Dear colleague,

A leakage current that rises only weakly with temperature can come from a junction in which no carrier is thermally emitted. If the current at fixed field F follows exp(−B/F), with B proportional to Eg^(3/2), the narrowing of the gap Eg with temperature gives it the apparent activation energy

Ea = (3/2) (B/F) kB T² |dEg/dT| / Eg.   (1)

Below I derive this law from a two-band model, find the field above which Ea lies under half the gap, and work out the numbers for a germanium node junction at 300 K.

PREMISES AND CONVENTIONS

The storage node is an n-type region in p-type germanium, held at a positive voltage, so its junction is reverse biased. Electrons that tunnel from the valence band into the conduction band flow to the node and lower its voltage. I write q for the positive elementary charge, F for the magnitude of the field, kB for Boltzmann's constant and T for the absolute temperature. The premises are these.

(a) Tunnelling is elastic and conserves the wave vector across the field. It therefore crosses the direct gap Eg. Phonon-assisted paths across the smaller fundamental gap Ef are left out of the model.

(b) The field is uniform along the tunnelling path and does not change with temperature. The volume Ω in which pairs are generated is fixed too.

(c) The two bands are isotropic and mirror images of each other, and their reduced mass m does not depend on temperature.

(d) The tunnelling probability is exp(−S), with S the semiclassical (WKB) exponent. Initial states are full and final states are empty.

(e) The direct gap falls with temperature. I write s = −dEg/dT = |dEg/dT| > 0.

The apparent activation energy of a current I is defined by the slope of an Arrhenius plot:

Ea = −d ln I / d(1/(kB T)) = kB T² d ln I/dT.   (2)

The second form follows from d(1/(kB T)) = −dT/(kB T²). The definition assigns an energy to any temperature dependence, whether or not a carrier has climbed a barrier of that height.

STEP 1: THE WAVE NUMBER INSIDE THE GAP

Let ε be the electron energy measured from the local middle of the gap, k the wave number along the field and k⊥ the wave number across it. The two-band dispersion is

ε² = Eg²/4 + ħ²v²(k² + k⊥²),   (3)

where v is a velocity. Near the band edges, with k⊥ = 0, expansion of the square root gives ε ≈ ±(Eg/2 + ħ²v²k²/Eg). Comparison with ħ²k²/(2M) shows that each band has the mass M = Eg/(2v²). Two equal masses M have the reduced mass M/2, so

m = Eg/(4v²), or v = (1/2)√(Eg/m).   (4)

Inside the gap k is imaginary. Put k = iκ and define D² = Eg²/4 + ħ²v²k⊥². Equation (3) then becomes

κ = √(D² − ε²) / (ħv), for −D ≤ ε ≤ D.

STEP 2: THE TUNNELLING EXPONENT

Let x run along the path of the electron towards the node. Its total energy stays constant, while the local middle of the gap falls by qF per unit length. With x = 0 where the electron sits at midgap, ε = qFx. The electron leaves the valence band at ε = −D and enters the conduction band at ε = +D. Since dx = dε/(qF),

S = 2 ∫ κ dx = [2/(ħvqF)] ∫ √(D² − ε²) dε, from −D to D.

The integral is the area of a half disc of radius D, which is πD²/2. Hence

S = πD²/(ħvqF) = πEg²/(4ħvqF) + πħv k⊥²/(qF).   (5)

The first term belongs to electrons that move straight along the field. With v from (4) it becomes

πEg²/(4ħvqF) = B/F, with B = π √m Eg^(3/2) / (2ħq).   (6)

This is the law B ∝ Eg^(3/2), and it needs the mass m to be held fixed. One factor Eg comes from the length of the path, Eg/(qF), and the factor √Eg comes from the decay constant at midgap, κ = √(m Eg)/ħ.

STEP 3: THE PREFACTOR

The second term in (5) suppresses electrons with transverse motion, and the sum over them fixes the prefactor. Each transverse state of each spin carries, per unit energy, the rate exp(−S)/(2πħ). A slice of thickness dx covers the energy range qF dx. The generation rate per unit volume, with a factor 2 for spin, is therefore

G = 2 · [qF/(2πħ)] · ∫ d²k⊥/(2π)² exp(−S).

The transverse integral, extended over the whole plane, is Gaussian:

∫ d²k⊥/(2π)² exp(−πħv k⊥²/(qF)) = qF/(4π²ħv).

Inserting this and replacing v by (4) gives

G = [q²F² √m / (2π³ħ² √Eg)] exp(−B/F).   (7)

The leakage current is I = qΩG. At fixed field its temperature dependence enters through Eg alone: once in B, and once in the factor 1/√Eg.

STEP 4: THE ACTIVATION ENERGY

Take first the exponential law with a constant prefactor, ln I = constant − B/F. At fixed F,

d ln I/dT = −(1/F) dB/dT.

From B ∝ Eg^(3/2) with fixed mass, dB/dT = (3/2)(B/Eg) dEg/dT = −(3/2) B s/Eg. The two minus signs cancel, and definition (2) gives

Ea = (3/2) (B/F) kB T² s/Eg,

which is (1). A narrower gap means a thinner and lower barrier, so the current rises with temperature and Ea is positive. If the gap did not move, Ea would be zero.

The prefactor in (7) adds −(1/2) ln Eg to ln I. Its derivative with respect to T is +s/(2Eg), so the full rate has

Ea(full) = kB T² (s/Eg) [ (3/2)(B/F) + 1/2 ].   (8)

Relative to (1), the correction is F/(3B). It is small when the tunnelling exponent B/F is large.

Divided by the thermal energy, (1) reads

Ea/(kB T) = (3/2) (B/F) (sT/Eg).

The right side contains the exponent B/F and the fraction sT/Eg, which is the gap change over a span T at the present slope, in units of the gap. No Boltzmann factor has entered. The energy of each electron is the same at the start and at the end of its path, and temperature acts on the barrier alone.

STEP 5: COMPARISON WITH HALF THE GAP

For a thermal process to compare with, take emission from a level that stays halfway across the fundamental gap Ef. Let its rate be proportional to exp(−Ef/(2kB T)) with a constant prefactor. Definition (2) then gives

Ea(emission) = Ef/2 − (T/2) dEf/dT.   (9)

If Ef does not increase with temperature, this is at least Ef/2. Half the gap is thus a lower bound for the activation energy of this emission process.

The ratio of the tunnelling value (1) to that bound is

Ea/(Ef/2) = 3 (B/F) kB T² s/(Eg Ef) = F*/F,

with F* = 3B kB T² s/(Eg Ef).   (10)

So the activation energy of band-to-band leakage is far below half the gap when F is far above F*. At F = F* the tunnelling value equals Ef/2. If Ef does not change with temperature, (9) gives the same value, and a single Arrhenius slope at this field cannot tell the two processes apart. The field dependence can. By (1), Ea is proportional to 1/F, while (9) contains no field.

STEP 6: FROM CURRENT TO MEAN RETENTION TIME

Let a cell fail when its node has lost a small voltage ΔV, small enough for F to count as constant during the loss. With node capacitance C the retention time is t = CΔV/I. If C and ΔV do not depend on temperature, ln t = constant − ln I, and

d ln t/d(1/(kB T)) = Ea.

The retention time thus has the activation energy of the current, with the opposite direction of change: it shortens on heating.

Now consider many cells with retention times t_i and activation energies Ea_i. Differentiating the logarithm of the sum of the t_i gives

Ea(mean) = Σ t_i Ea_i / Σ t_i.   (11)

The mean retention time therefore carries an average of the activation energies weighted by retention time. If the cells differ in field alone and obey the exponential law, a lower field means both a longer t_i and a larger Ea_i. The weighted average is then at least as large as the plain average over cells. If all cells share one field, every Ea_i is the same and (11) returns (1), even if their capacitances and generation volumes differ.

STEP 7: TWO PREMISES TO WATCH IN A MEASUREMENT

The first is the fixed mass. Suppose instead that the velocity v in (3) stays fixed as the gap narrows. By (4) the mass then shrinks in proportion to Eg, and by (5) B = πEg²/(4ħvq) is proportional to Eg². The prefactor of G, written with v, is q²F²/(4π³ħ²v) and no longer depends on temperature. The activation energy becomes

Ea(fixed v) = 2 (B/F) kB T² s/Eg,   (12)

which is 4/3 of (1) for the same B at the temperature considered. The factor 3/2 in (1) is thus tied to a temperature-independent mass.

The second is the fixed field. If the field drifts with temperature while you hold the voltage, the exponential law gives

d ln I/dT = (B/F) [ (3/2) s/Eg + (1/F) dF/dT ].   (13)

A field that falls on heating lowers the measured slope. The slope vanishes when the relative drift (1/F) dF/dT equals −(3/2) s/Eg. To test (1) you therefore need currents compared at equal field, which may require a different voltage at each temperature.

At equal field there is a check that needs no value for the mass. By (7), a plot of ln(I/F²) against 1/F at one temperature has the slope −B, provided Ω is the same at all points. Put this B into (1), together with the gap and its temperature slope, and compare with the Arrhenius slope. The comparison tests the link between the field dependence and the temperature dependence, which is the content of the result.

STEP 8: TWO TEMPERATURES INSTEAD OF A DERIVATIVE

You will measure at two temperatures T1 < T2 rather than take a derivative. Let the gap fall linearly between them, with Eg and B referring to T1, and let u = s(T2 − T1)/Eg be less than 1. The exponential law then gives

ln(I2/I1) = (B/F) [ 1 − (1 − u)^(3/2) ].   (14)

The activation energy read from the two points is

E12 = kB [T1 T2/(T2 − T1)] ln(I2/I1).

Bernoulli's inequality, (1 − u)^(3/2) ≥ 1 − (3/2)u for 0 ≤ u ≤ 1, bounds the bracket in (14) by (3/2)u. Hence

E12 ≤ (T2/T1) Ea(T1).   (15)

The factor T2/T1 stems from the T² in (1): a current whose logarithm is nearly linear in T gives a curved line on an Arrhenius plot.

NUMERICAL ILLUSTRATION: A GERMANIUM NODE JUNCTION AT 300 K

Two gaps enter as compiled values. The direct gap is Eg = 0.8 eV (room temperature, Waroquiers 2013), which I use at 300 K, and the fundamental gap is Ef = 0.66 eV (300 K, Wing 2021). The other parameters are assumed: a reduced mass m of 0.02 free-electron masses, a gap slope s = 0.4 meV/K and a junction field F = 0.05 V/nm. The results below are those of this model junction.

Equation (6) gives

B = 0.576 V/nm, and B/F = 11.5.

The path through the gap is Eg/(qF) = 16 nm long. The remaining factor in (1) is

kB T² s/Eg = 3.88 meV.

Multiplying by (3/2)(B/F) gives

Ea = 67.0 meV.

Half the fundamental gap is 330 meV. The ratio of the two is 0.203, which is below one quarter. The field at which they would coincide is, by (10), F* = 0.0101 V/nm.

The activation energy Ea from (1) is plotted against the junction field F at 300 K, with Eg = 0.8 eV, a reduced mass of 0.02 free-electron masses and s = 0.4 meV/K held fixed. It falls as 1/F, crosses half the fundamental gap at F* and lies far below that line at the field of the model junction, 0.05 V/nm.

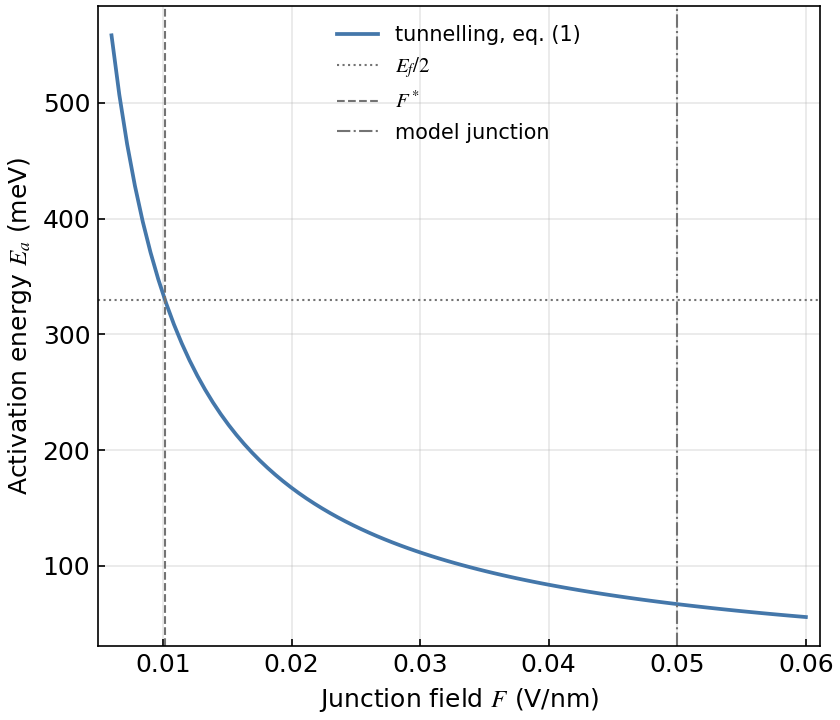

The refinements of the model change the value as follows:

With the prefactor, equation (8): 68.9 meV.
With fixed v instead of fixed m, equation (12): 89.3 meV.

Both stay below half the fundamental gap. The field drift that would cancel the Arrhenius slope in (13) is a fall of 0.0750 percent per kelvin.

Now heat the junction from 300 K to 330 K at the same field, with the gap falling linearly. Equation (14) multiplies the leakage by 1.29, so the retention time drops to 0.772 of its starting value. The two-point activation energy is E12 = 73.4 meV, below the bound 73.7 meV from (15). A process with the constant activation energy Ef/2 would multiply the leakage by 3.19 over the same interval and cut the retention time to 0.313 of its starting value. In this junction the weak temperature dependence is the mark of a barrier that shrinks, and the 67.0 meV on the Arrhenius plot is not the depth of any level.